Coupling of floating gates across a gap: the first correction for gate thickness

1. Model and conventions

The problem is electrostatic and two-dimensional, in the plane z = x + iy. Units are SI. Charges and capacitances are per unit length along the third direction.

• Two conducting gates of thickness t fill |y| ≤ t/2, gate 1 at x ≤ −s/2 and gate 2 at x ≥ s/2.
• The gates are wide: each extends to infinity away from the gap.
• Grounded planes lie at y = ±(h + t/2). Thus h is the oxide thickness between a gate face and the nearer plane, and it stays fixed when t varies.
• The oxide fills the remaining space, holds no charge and has uniform permittivity ε.

Put gate 1 at potential V, with gate 2 and the planes at zero. The charge on gate 2 is then −CV, which defines the mutual capacitance C. For t = 0 it will come out as

  C₀ = (2ε/π) ln coth σ,  σ = πs/(4h).  (1)

The assumption to be dropped is t = 0. The other premises are kept.

2. The steps that hold for any thickness

Mirror symmetry about y = 0 makes ∂φ/∂y vanish on the midline of the gap, φ being the potential. It is therefore enough to solve the upper half and double the charge.

Map the upper half of the oxide conformally onto the upper half of the plane ζ = ξ + iη. Send the symmetry axis x = 0 to the imaginary axis, the centre of the gap to ζ = 0, and the far ends of the two oxide layers to ζ = ±1. The real axis then has four parts:

  −1 < ξ < −k:  gate 1, φ = V
  −k < ξ < k:  midline of the gap, ∂φ/∂η = 0
  k < ξ < 1:  gate 2, φ = 0
  |ξ| > 1:  upper plane, φ = 0

The number k, between 0 and 1, is set by the geometry. A conformal map preserves Laplace's equation, these boundary conditions and the charge on each conductor.

Write φ = Im Ω with Ω analytic, so that Ω′ = ∂φ/∂η + i ∂φ/∂ξ. Then Ω′ must be real on the conductors and imaginary in the gap. It needs a simple pole at ζ = −1, where φ jumps. It must fall as 1/ζ² at infinity, which is the image of an ordinary point of the plane. Take

  Ω′ = (V/π) √(1 − k²) / [(ζ + 1) √(ζ² − k²)],  (2)

with the branch √(ζ² − k²) → ζ at large |ζ|.

The residue at ζ = −1 is −V/π, so φ rises by V from the plane to gate 1. In the gap the root equals i√(k² − ξ²). The integral of 1/[(1 + ξ)√(k² − ξ²)] from −k to k is π/√(1 − k²), so φ falls by V from gate 1 to gate 2. All conditions are met and φ is bounded; by the uniqueness theorem this is the solution.

On gate 2 the charge per unit ξ is −εΩ′, and an antiderivative of Ω′ is

  (V/π) arcosh[(ξ + k²)/(k(1 + ξ))].

The argument runs from 1 at ξ = k to (1 + k²)/(2k) = cosh ln(1/k) at ξ = 1. Adding the lower half gives

  C = (2ε/π) ln(1/k).  (3)

No value of t has been used. The thickness can act on C through k and through nothing else.

3. Where zero thickness enters

For t = 0 the upper half of the oxide is the straight strip 0 < y < h, and the map is ζ = tanh[πz/(2h)]. The edge z = s/2 goes to k = tanh σ, and (3) becomes (1). The assumption enters here, in the choice of the map.

For t > 0 the boundary has a step on each side of the gap. The interior angle is π/2 at the foot of each wall, z = ±s/2, and 3π/2 at its top, z = ±s/2 + it/2. Let the images of these corners be ±k and ±p, with k < p < 1. The Schwarz–Christoffel formula gives

  dz/dζ = (2h/π) √[(1 − k²)/(1 − p²)] × √[(p² − ζ²)/(k² − ζ²)] / (1 − ζ²),  (4)

with the roots positive in the gap. The constant is fixed by the pole at ζ = 1, across which Im z must rise by h. For p = k the two corners merge and the strip map returns.

On the real axis between 0 and 1 put

  ξ = tanh u,  k = tanh b,  p = tanh(b + δ).

Use tanh²A − tanh²B = (sinh²A − sinh²B)/(cosh²A cosh²B) and sinh²A − sinh²B = sinh(A − B) sinh(A + B). Then (4) becomes

  dz/du = (2h/π) √(1 + q),
  q = sinh δ sinh(2b + δ) / [sinh(b − u) sinh(b + u)].  (5)

For 0 < u < b, q is positive and z runs along half the gap, a length s/2. For b < u < b + δ, 1 + q is negative and z climbs half the wall, a length t/2. Hence

  σ = ∫ √(1 + q) du,  u from 0 to b,  (6a)

  πt/(4h) = ∫ √(−1 − q) du,  u from b to b + δ.  (6b)

These two equations fix b and δ, and (3) reads

  C = (2ε/π) ln coth b.  (7)

Equations (6) and (7) involve no expansion in t; call them the full solution. Comparison with (1) shows that thick gates couple like thin gates with the effective gap

  s_eff = 4hb/π.

The integrand of (6a) exceeds 1, so b < σ. Any positive thickness therefore gives s_eff < s and C > C₀.

4. The first correction

Let t → 0 at fixed s and h, so that δ ≪ min(b, 1).

The wall. In (6b) put u = b + r. Then

  −1 − q = sinh(δ − r) sinh(2b + δ + r) / [sinh r sinh(2b + r)],

which equals (δ − r)/r up to a relative error of order δ. The integral of √[(δ − r)/r] from 0 to δ is πδ/2. To leading order,

  δ = t/(2h).  (8)

The gap. Subtract b from both sides of (6a):

  σ − b = ∫ [√(1 + q) − 1] du,  u from 0 to b.

Now let r = b − u measure the distance from the edge. Near the edge q ≈ δ/r, so expanding the root would give δ/(2r), which is not integrable at r = 0. Split the range instead at r = ρ, with δ ≪ ρ ≪ min(b, 1).

Near part, r < ρ. Keep the root and put q = δ/r:

  ∫ [√(1 + δ/r) − 1] dr = √[ρ(ρ + δ)] − ρ + δ arsinh √(ρ/δ)
   ≈ (δ/2) [1 + ln(4ρ/δ)].

Far part, r > ρ. Here q is small, the integrand is q/2, and q ≈ δ [coth(b − u) + coth(b + u)]. The integral over u from 0 to b − ρ is

  (δ/2) ln[sinh(2b − ρ)/sinh ρ] ≈ (δ/2) ln[(sinh 2b)/ρ].

The terms dropped in the two parts are of order δρ, δ²/ρ and δ² ln(1/δ). With ρ = √δ, each is at most of order δ^(3/2). In the sum ρ cancels:

  σ − b ≈ (δ/2) {1 + ln[(4/δ) sinh 2b]}.  (9)

On the right replace b by σ and δ by t/(2h), which costs a term of order δ² ln(1/δ). The gap is narrowed by

  s − s_eff ≈ tΛ/π,  Λ = 1 + ln[(8h/t) sinh 2σ].  (10)

Finally linearise (7) about b = σ, using d(ln coth b)/db = −2/sinh 2b. This costs a term of order (δΛ)². The result is C ≈ C₀ + ΔC, with

  ΔC = εtΛ/(πh sinh 2σ),  2σ = πs/(2h).  (11)

The first correction is of order t ln(1/t), and the remainder vanishes faster than t. The premises of the expansion were t ≪ min(s, h) and tΛ/π ≪ min(s, h).

5. Origin of the logarithm, and a second route

Let φ₁ and φ₂ be the potentials per unit voltage on gate 1 and on gate 2, with the other conductors grounded. Green's identity gives

  C = −ε ∬ ∇φ₁·∇φ₂ dx dy,

taken over the oxide. Both potentials are harmonic, so this integral is stationary against changes of φ₁ and φ₂ that vanish on the conductors.

Cut the structure along y = 0 and insert a layer of thickness dt. Continue each potential across the layer with no dependence on y. These trial potentials take the right values on the conductors of thickness t + dt. By stationarity, the first-order change of C is the contribution of the layer:

  dC/dt = −ε ∫ (∂φ₁/∂x)(∂φ₂/∂x) dx,  along the midline of the gap.  (12)

For t = 0, equation (2) shows that each field grows as the inverse square root of the distance from an edge. Their product grows as the inverse distance, and (12) diverges logarithmically. The logarithm in (11) thus comes from the edge field of the thin gate, and C has no finite slope at t = 0.

For t > 0, equation (2) and its mirror image give, in the gap,

  (∂φ₁/∂ξ)(∂φ₂/∂ξ) = −(1 − k²)/[π²(1 − ξ²)(k² − ξ²)].

Divide by dx/dξ from (4), integrate from −k to k and substitute ξ = k sin θ:

  dC/dt = ε K(m)/[πh cosh b sinh(b + δ)],  m = k²/p².  (13)

Here K(m) is the complete elliptic integral, the integral of (1 − m sin²θ)^(−1/2) over θ from 0 to π/2. The right side of (13) is positive, so C rises steadily with t.

For small δ, 1 − m ≈ 4δ/sinh 2b and K(m) ≈ (1/2) ln[16/(1 − m)]. With (8) and b ≈ σ,

  dC/dt ≈ ε(Λ − 1)/(πh sinh 2σ).

Since d(tΛ)/dt = Λ − 1, this is the derivative of (11). The second route confirms both the prefactor and the constant in Λ.

6. Size of the correction

Take s = 10 nm and h = 10 nm. For the model oxide assume a relative permittivity of 4, and for the gates assume t = 1 nm. The numbers below belong to this model. The relative corrections do not depend on ε, which cancels between (1) and (11).

Thin gates: σ = 0.785, sinh 2σ = 2.30, and

  C₀ = 0.269 ε = 9.51 pF/m.

First correction: Λ = 6.22, so by (10) the gap is narrowed by 1.98 nm. Equation (11) gives

  ΔC = 3.04 pF/m, or 32.0 % of C₀.

Full solution: solving (6a) and (6b) numerically gives b = 0.637 and δ = 0.0486. Then s_eff = 8.11 nm and C = 13.0 pF/m, which is 36.1 % above C₀.

The table repeats the comparison for four assumed thicknesses.

  t (nm)    Λ    ΔC/C₀ (%)    full (C − C₀)/C₀ (%)    ΔC/(C − C₀)
  0.1    8.52    4.39    4.47    0.98
  0.3    7.42    11.5    12.0    0.95
  1    6.22    32.0    36.1    0.89
  2    5.52    56.9    69.8    0.81

In each row the first correction lies below the full increase, and its share of that increase falls from row to row. By (11), the correction reaches 10 % of C₀ at t = 0.256 nm.

Up to what thickness can the first correction be trusted? The plot shows ΔC/C₀ from (11) against t at s = 10 nm and h = 10 nm, with the full increase (C − C₀)/C₀ as points at the four thicknesses of the table. The curve falls short of the full increase by only 5 % of that increase at t = 0.3 nm, but the shortfall grows to 11 % at t = 1 nm and 19 % at t = 2 nm.

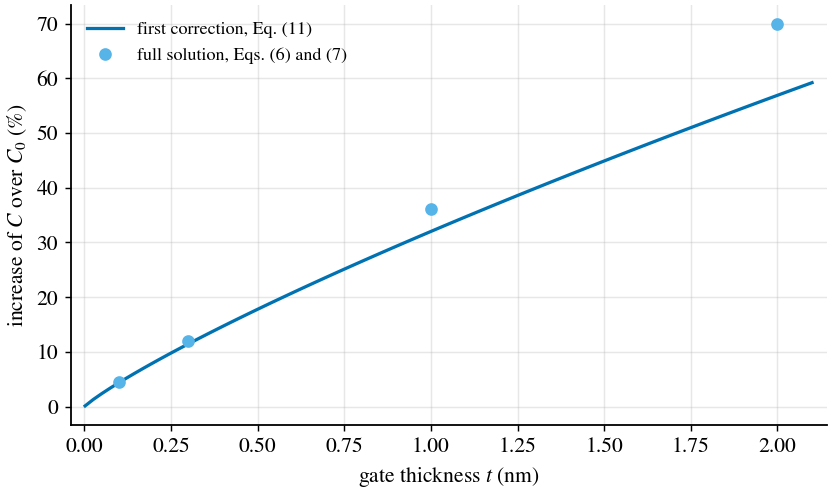

The correction is not proportional to the plate capacitance εt/s of the two facing walls. The ratio of ΔC to εt/s is sΛ/(πh sinh 2σ), which grows without bound as t → 0. It is 0.86 at t = 1 nm and 1.18 at t = 0.1 nm.

7. Two consequences

Planes held in place. Let the planes stay at y = ±h while the gates thicken, so that each oxide layer shrinks to h − t/2. From (1), ∂C₀/∂h = εs/(h² sinh 2σ). The thinning adds −(t/2) ∂C₀/∂h to (11), and the correction becomes

  εt(Λ − 2σ)/(πh sinh 2σ).

The coefficient of t ln(1/t) is unchanged, while the term linear in t depends on which distance is held fixed. At t = 1 nm this version of the first correction is 23.9 % of C₀.

Interference. Return to fixed oxide thickness h, and let gate 2 float at fixed charge with total capacitance C_T. A step ΔV₁ on gate 1 then shifts gate 2 by ΔV₂ = (C/C_T) ΔV₁. For a gate of large width W, C_T is 2εW/h plus edge terms that stay finite as W → ∞. To leading order in 1/W,

  ΔV₂/ΔV₁ = Ch/(2εW).

At this order the thickness raises the interference by the same fraction as it raises C. For the model gates with t = 1 nm, the rise is 32.0 % from the first correction and 36.1 % from the full solution.